# Tafel kinetics in a porous cathode: current distribution and the doubled slope

## Model and conventions

A porous nickel cathode of the Raney type evolves hydrogen by $2\mathrm{H_2O}+2e^-\to \mathrm{H_2}+2\mathrm{OH^-}$. It is treated as a one-dimensional model: matrix and solution are two overlapping continua in a slab of thickness $L$.

- The coordinate $x$ runs from the solution face ($x=0$) to the current collector ($x=L$), and $y=x/L$.
- $i_1$ and $i_2$ are the current densities in matrix and solution per cross-section of the slab, positive towards the collector. Charge conservation gives $i_1+i_2=I$, with $I>0$.
- All current enters through the solution and leaves through the matrix: $i_1(0)=0$, $i_1(L)=I$.
- Ohm's law holds with constant effective conductivities: $i_1=-\sigma\,d\phi_1/dx$ and $i_2=-\kappa\,d\phi_2/dx$.
- The cathodic overpotential is counted positive: $\eta=U-(\phi_1-\phi_2)$, where $U$ is the uniform equilibrium value of $\phi_1-\phi_2$.
- The reaction follows the Tafel law with the reverse reaction dropped. With internal area $a$ per volume and exchange current density $i_0$,

$$\frac{di_1}{dx}=a i_0\,e^{\eta/b},\qquad b=\frac{RT}{\alpha F}.$$

Here $\alpha$ is the cathodic transfer coefficient. The slope $b$ is per unit of $\ln I$; per decade it is $b\ln 10$.

Subtracting the two Ohm's laws gives

$$\frac{d\eta}{dx}=-\frac{i_2}{\kappa}+\frac{i_1}{\sigma}=-\frac{I}{\kappa}+\left(\frac1\kappa+\frac1\sigma\right)i_1 .$$

Two dimensionless currents appear:

$$\delta=\frac{IL}{b}\left(\frac1\kappa+\frac1\sigma\right),\qquad \varepsilon=\frac{IL}{\kappa b},\qquad 0<\varepsilon\le\delta .$$

## Result

$$\frac{i_1}{I}=\frac{2\theta}{\delta}\tan(\theta y-\psi)+\frac{\varepsilon}{\delta},\qquad \tan\psi=\frac{\varepsilon}{2\theta},\qquad \tan\theta=\frac{2\delta\theta}{4\theta^2-\varepsilon(\delta-\varepsilon)} .$$

The root $\theta$ lies between $0$ and $\pi$ and is fixed without ambiguity by

$$\theta=\arctan\frac{\varepsilon}{2\theta}+\arctan\frac{\delta-\varepsilon}{2\theta}.$$

For $\sigma\to\infty$ this becomes $\theta\tan\theta=\delta/2$ with $0<\theta<\pi/2$. The overpotential $\eta_0$ at the solution face then has two limits:

- **Low current:** $\eta_0= b\ln\dfrac{I}{a i_0L}+\dfrac{IL}{3\kappa}$, to first order in $\delta$.
- **High current:** $I^2= 2\kappa b\,a i_0\,e^{\eta_0/b}$ to leading order, so the slope $d\eta_0/d\ln I$ is $2b$.

## Route 1: integrate the current

Let $f=i_1/I$, and let a prime denote $d/dy$. The Tafel law reads $f'=(a i_0L/I)\,e^{\eta/b}>0$. The logarithm of this equation, differentiated, is

$$\frac{f''}{f'}=\frac{L}{b}\frac{d\eta}{dx}=\delta f-\varepsilon .$$

Multiplying by $f'$ makes both sides total derivatives. One integration and a completed square give

$$f'=\frac{\delta}{2}f^2-\varepsilon f+C=\frac\delta2\left(f-\frac\varepsilon\delta\right)^2+\left(C-\frac{\varepsilon^2}{2\delta}\right).$$

Since $f$ runs from 0 to 1, it takes the value $\varepsilon/\delta$ somewhere in the slab. There $f'$ equals the last bracket, which is therefore positive. Call it $2\theta^2/\delta$ with $\theta>0$. With $g=f-\varepsilon/\delta$, separation gives

$$\frac{dg}{g^2+(2\theta/\delta)^2}=\frac\delta2\,dy\quad\Rightarrow\quad \arctan\frac{\delta g}{2\theta}=\theta y-\psi ,$$

which is the stated distribution. The condition $f(0)=0$ gives $\tan\psi=\varepsilon/(2\theta)$, and $f(1)=1$ gives $\tan(\theta-\psi)=(\delta-\varepsilon)/(2\theta)$. Both angles are values of the arctangent, so their sum is the arctangent equation for $\theta$. Its left side rises with $\theta$ and its right side falls from a positive value to zero, so there is one root. The addition theorem for the tangent turns it into the stated equation for $\tan\theta$.

**Polarisation for $\sigma\to\infty$.** Now $\varepsilon=\delta$. The rate at the face is $f'(0)=C=2\theta^2/\delta+\delta/2$, so

$$\eta_0=b\ln\frac{I}{a i_0L}+b\ln\left(\frac{2\theta^2}{\delta}+\frac\delta2\right).$$

For small $\delta$, the expansion $\theta\tan\theta=\theta^2+\theta^4/3+\dots=\delta/2$ gives $\theta^2=\delta/2-\delta^2/12+\dots$. The last bracket is then $1+\delta/3+\dots$, and the added loss is $b\delta/3=IL/(3\kappa)$.

For large $\delta$, $\theta<\pi/2$ makes $2\theta^2/\delta$ vanish. The bracket tends to $\delta/2=IL/(2\kappa b)$, which gives $a i_0e^{\eta_0/b}=I^2/(2\kappa b)$. The thickness has cancelled, and the asymptote has slope $2b$.

## Route 2: linearise the potential equation

Let $u=\eta/b$. Differentiating the equation for $d\eta/dx$ and inserting the Tafel law eliminates the current:

$$u''=Ke^{u},\qquad K=\frac{a i_0L^2}{b}\left(\frac1\kappa+\frac1\sigma\right),\qquad u'(0)=-\varepsilon,\quad u'(1)=\delta-\varepsilon .$$

Substitute $w=e^{-u/2}$. Then

$$\frac{w''}{w}=\frac{u'^2}{4}-\frac{u''}{2},\qquad \frac{d}{dy}\frac{w''}{w}=\frac{u'u''-u'''}{2}=0,$$

because $u'''=Ke^uu'=u'u''$. The ratio $w''/w$ is thus a constant. The gradient $u'$ goes from $-\varepsilon\le0$ to $\delta-\varepsilon\ge0$, so it vanishes at some point, where the ratio is $-u''/2<0$. Call the constant $-\theta^2$. The nonlinear problem has become a linear eigenvalue problem:

$$w''+\theta^2w=0,\qquad w'(0)=\frac\varepsilon2w(0),\qquad w'(1)=-\frac{\delta-\varepsilon}{2}w(1).$$

Since $w$ is positive, Sturm's oscillation theorem assigns it the lowest eigenvalue. Write $w=A\cos(\theta y-\psi)$ with $|\theta y-\psi|<\pi/2$ throughout the slab. The boundary conditions give

$$\tan\psi=\frac{\varepsilon}{2\theta},\qquad \tan(\theta-\psi)=\frac{\delta-\varepsilon}{2\theta},$$

and adding the angles gives the equations for $\theta$. The gradient is $u'=-2w'/w=2\theta\tan(\theta y-\psi)$. Inserting it in $i_1/I=(u'+\varepsilon)/\delta$ gives the stated distribution.

**Polarisation for $\sigma\to\infty$.** Inserting $w$ in $u''=Ke^u$ fixes the amplitude: $K=2\theta^2A^2$. With $\varepsilon=\delta$ the condition at $y=1$ gives $\psi=\theta$. The polarisation curve follows in parametric form:

$$I=\frac{2\kappa b}{L}\theta\tan\theta,\qquad e^{\eta_0/b}=\frac{2\kappa b}{a i_0L^2}\frac{\theta^2}{\cos^2\theta}.$$

Two combinations of these equations show the limits:

$$I=a i_0L\,e^{\eta_0/b}\,\frac{\sin2\theta}{2\theta},\qquad I^2=2\kappa b\,a i_0\,e^{\eta_0/b}\sin^2\theta .$$

For small $\theta$, $\ln(2\theta/\sin2\theta)=2\theta^2/3+\dots$ and $\delta=2\theta^2+\dots$, so the first form gives the loss $b\delta/3=IL/(3\kappa)$. For $\theta\to\pi/2$ the second gives the high-current law. Differentiating both parametric equations gives the slope in between:

$$\frac1b\frac{d\eta_0}{d\ln I}=\frac{2\left(\sin2\theta+2\theta\sin^2\theta\right)}{\sin2\theta+2\theta},$$

which tends to 1 for $\theta\to0$ and to 2 for $\theta\to\pi/2$.

## Numbers for a model cathode

The temperature is 353 K. The assumed parameters are $\alpha=$ 0.5, $L=$ 1 mm, $\kappa=$ 10 S/m, $a=$ 10⁶ m⁻¹ and $i_0=$ 0.001 A/m². They give $b=$ 60.8 mV. For $\sigma\to\infty$, with the added loss defined as $\eta_0-b\ln[I/(a i_0L)]$:

| $I$ (A/m²) | $\delta$ | $\theta$ | $\eta_0$ (mV) | added loss (mV) | $IL/(3\kappa)$ (mV) | slope$/b$ |
|---|---|---|---|---|---|---|
| 100 | 0.164 | 0.283 | 283 | 3.28 | 3.33 | 1.05 |
| 1000 | 1.64 | 0.799 | 449 | 28.6 | 33.3 | 1.40 |
| 10000 | 16.4 | 1.40 | 690 | 130 | 333 | 1.95 |

The slope rises down the table as the reaction withdraws towards the solution face.

The full polarisation curve is compared with two straight lines, $b\ln[I/(a i_0L)]$ without ohmic loss and the high-current law, for $\sigma\to\infty$ and with $T$, $\alpha$, $L$, $\kappa$, $a$ and $i_0$ fixed at the values above. It leaves the line of slope $b$ and joins the line of slope $2b$, staying above both. The two lines cross at $I=2\kappa b/L=$ 1220 A/m², where $\delta=2$.

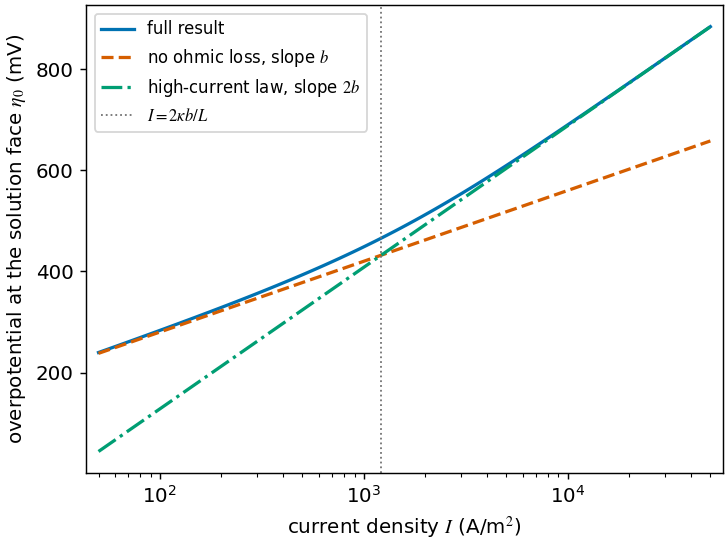

With an assumed finite matrix conductivity $\sigma=$ 100 S/m and $I=$ 10000 A/m², the root is $\theta=$ 1.79. It exceeds $\pi/2$, so $\tan\theta$ is negative and the principal arctangent of the $\tan\theta$ formula would miss it; the equation with two arctangents finds it. The local rate varies as $1/\cos^2(\theta y-\psi)$ and is smallest at $y=\psi/\theta=$ 0.759. Relative to its mean, the rate is 7.82 at the solution face, 0.353 at the minimum and 0.428 at the collector.

## What each route assumes

**Both routes** assume a steady state, one dimension, uniform temperature and composition, constant $\kappa$ and $\sigma$, uniform $U$ and $a i_0$, and Tafel kinetics without a reverse term. Gas in the pores enters through the constant effective $\kappa$ alone. The two polarisation limits also assume $\sigma\to\infty$.

**Route 1** takes $I$ as prescribed and uses $f'>0$ to divide by the rate. A uniform $a i_0$ drops out on differentiating the logarithm, so the distribution at given $I$ does not depend on its value; that value enters with $\eta_0$. If $a i_0$ varied with $y$, the term $d\ln(a i_0)/dy$ would join $\delta f-\varepsilon$.

**Route 2** puts $a i_0$ into $K$ from the start and treats the currents as boundary gradients. It needs $K$ to be uniform, since otherwise $u'''=u'u''+u''\,d\ln K/dy$ and $w''/w$ is not constant. It also uses the positivity of $w$, which follows from its definition as an exponential, to select the eigenvalue.